# Does hotter gas make a floating silicon particle less negative?

**Question.** A silicon sphere 100 nm in diameter floats in an argon-silane plasma with $T_e=$ 3 eV. I want to know how its charge responds when I change one thing at a time and hold the rest fixed:

1. the particle's radius doubles;
2. the ion temperature doubles;
3. the electron temperature doubles;
4. SiH₃⁺ replaces Ar⁺ as the ion;
5. half of the free electrons are lost to other particles, at the same ion density.

For number 2, I expected hotter ions to arrive faster and leave the particle less negative. Is that right, and how large are the effects?

## Answer

No: in this plasma, hotter ions leave the particle **more** negative. They do move faster, but the particle's field bends fewer of them onto its surface, and the second effect wins. All five answers follow from one current balance.

### The balance

Temperatures are in energy units, $e>0$, and the potential is zero in the plasma far away. Write the surface potential as $\phi=-zT_e/e$ and let $\tau=T_e/T_i$.

The premises are those of orbital-motion-limited collection:

- Electrons and singly charged ions are Maxwellian far away and do not collide near the particle.
- The radius $a$ is much smaller than the Debye length, and other particles are far away.
- Every orbit from the plasma that energy and angular momentum allow to reach the surface does reach it.
- Each arriving charge sticks, and the surface emits none.

For an electron or ion of charge $q$, mass $m$ and initial speed $v$, the two conservation laws give the collection cross-section

$$\sigma=\pi a^2\left(1-\frac{2q\phi}{mv^2}\right),$$

with $\sigma=0$ where the bracket is negative. Averaging $\sigma v$ over the Maxwellians gives the current magnitudes

$$I_e=\pi a^2 e n_e\sqrt{\frac{8T_e}{\pi m_e}}\,e^{-z},\qquad
I_i=\pi a^2 e n_i\sqrt{\frac{8T_i}{\pi m_i}}\,(1+\tau z).$$

The particle floats where they are equal:

$$e^{-z}=\frac{n_i}{n_e}\sqrt{\frac{m_eT_i}{m_iT_e}}\left(1+\frac{zT_e}{T_i}\right).$$

Collection is isotropic, so the charge is spherically symmetric. Its potential at the surface is $Q/(4\pi\varepsilon_0a)$, hence

$$Q=-4\pi\varepsilon_0 a\,\frac{zT_e}{e}.$$

For the starting point I take $n_e=n_i$, Ar⁺ of mass 39.95 amu and an assumed ion temperature of 0.03 eV. The balance then gives $z=$ 2.41, a potential of −7.23 V and a mean charge of −251 $e$.

### Predicting the response

Suppose a change multiplies the ratio $I_i/I_e$ by $1+\delta$ at fixed $z$, with $\delta$ small. The particle then collects surplus positive charge if $\delta>0$, and $z$ falls until the currents match again. Since

$$\frac{\partial}{\partial z}\ln\frac{I_i}{I_e}=1+\frac{\tau}{1+\tau z},$$

the response is

$$dz=-g\,\delta,\qquad g=\frac{1+\tau z}{1+\tau+\tau z}<1.$$

Here $g=$ 0.708. It is below 1 because a less negative particle both admits more electrons and attracts fewer ions, so a smaller shift restores the balance. For a finite change, I estimate the shift by replacing $\delta$ with the logarithmic derivative of $I_i/I_e$ times the logarithm of the factor of change.

**1. Radius doubled.** Both currents carry the same factor $a^2$, so $z$ stays put. The charge is proportional to $a$ at fixed potential, so it doubles.

**2. Ion temperature doubled.** At fixed potential,

$$I_i\propto \sqrt{T_i}+\frac{zT_e}{\sqrt{T_i}}.$$

The first term is your faster arrival; the second is the attraction, which is weaker for fast ions. The sum falls with $T_i$ as long as $T_i<zT_e$, which holds here. Fewer ions arrive, so the particle becomes more negative:

$$\frac{dz}{d\ln T_i}=h,\qquad h=\frac{\tau z-1}{2(1+\tau+\tau z)}.$$

With $h=$ 0.351, doubling $T_i$ should raise $z$ by about $h\ln2=$ 0.243.

**3. Electron temperature doubled.** If $z$ stayed fixed, the charge would double with $T_e$. But at fixed $z$ the electron current grows as $\sqrt{T_e}$, while the ion current grows as $1+zT_e/T_i$. For $\tau z>1$ the ions gain more, so $z$ falls, and

$$\frac{d\ln|Q|}{d\ln T_e}=1-\frac{h}{z}.$$

For $\tau z>1$, $h/z$ lies between 0 and $1/2$. The charge therefore rises by a factor between $\sqrt2$ and 2. The condition survives the change, because $zT_e$ rises along the way.

**4. SiH₃⁺ instead of Ar⁺.** Its mass is 31.11 amu. At the same temperature the lighter ion is faster, and its attraction factor $1+\tau z$ is the same at fixed $z$. The ion current rises as $m_i^{-1/2}$, so the particle becomes less negative:

$$\Delta z\approx\frac g2\ln\frac{m_{\mathrm{SiH_3}}}{m_{\mathrm{Ar}}}.$$

**5. Half of the free electrons lost.** Now $n_i/n_e=2$. The missing negative charge sits on other particles, still far enough away for the isolated-particle premise. The electron current halves at fixed $z$, so the particle becomes less negative, with $\Delta z\approx-g\ln2$.

### Solving the balance

The finite changes need no small-change estimate. Put $u=z+1/\tau$ in the balance. It becomes

$$u e^u=\frac{n_e}{n_i}\,e^{1/\tau}\sqrt{\frac{m_i}{m_e\tau}},$$

so, with the Lambert function $W$ defined by $W(x)e^{W(x)}=x$ on its positive branch for $x>0$,

$$z=W\!\left(\frac{n_e}{n_i}\,e^{1/\tau}\sqrt{\frac{m_i}{m_e\tau}}\right)-\frac1\tau.$$

Each row below changes one condition from the starting point. The last two columns give the charge magnitude divided by its starting value.

| Change | $z$ | $-\phi$ (V) | Excess electrons | Ratio, estimated | Ratio, solved |
|---|---:|---:|---:|---:|---:|
| None | 2.41 | 7.23 | 251 | 1 | 1 |
| Radius doubled | 2.41 | 7.23 | 502 | 2 | 2 |
| $T_i$ doubled | 2.66 | 7.97 | 277 | 1.10 | 1.10 |
| $T_e$ doubled | 2.17 | 13.0 | 452 | 1.80 | 1.80 |
| SiH₃⁺ for Ar⁺ | 2.32 | 6.97 | 242 | 0.963 | 0.963 |
| $n_e$ halved, $n_i$ fixed | 1.94 | 5.81 | 202 | 0.797 | 0.803 |

Every estimate has the right sign, and the largest relative difference from the solved ratio is 0.81 %. The numbers belong to the model with the assumed ion temperature.

The plot below shows the solved number of excess electrons against the ion temperature, for Ar⁺ with $n_e=n_i$, $T_e=$ 3 eV and a diameter of 100 nm. From the assumed 0.03 eV, the particle becomes steadily more negative as the ions get hotter, until $T_i=zT_e$ at 12.6 eV. Only beyond that maximum would still hotter ions make it less negative, as you expected.

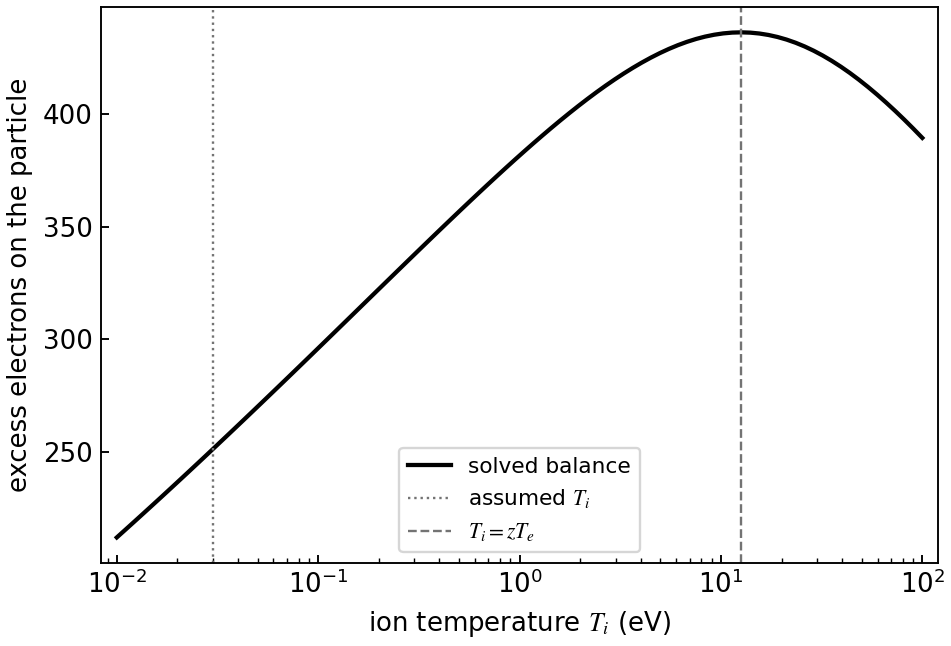

Two combined changes show what the balance responds to. If $n_e$ and $n_i$ both double, both currents double and the charge stays the same, provided $a$ remains much smaller than the reduced Debye length. If $T_e$ and $T_i$ both double, $\tau$ and $z$ stay the same, and the charge doubles with $T_e$. Your hotter ions matter through the ratio $T_e/T_i$: raising $T_i$ alone weakens the attraction of ions, and the particle must repel more electrons to match the smaller ion current.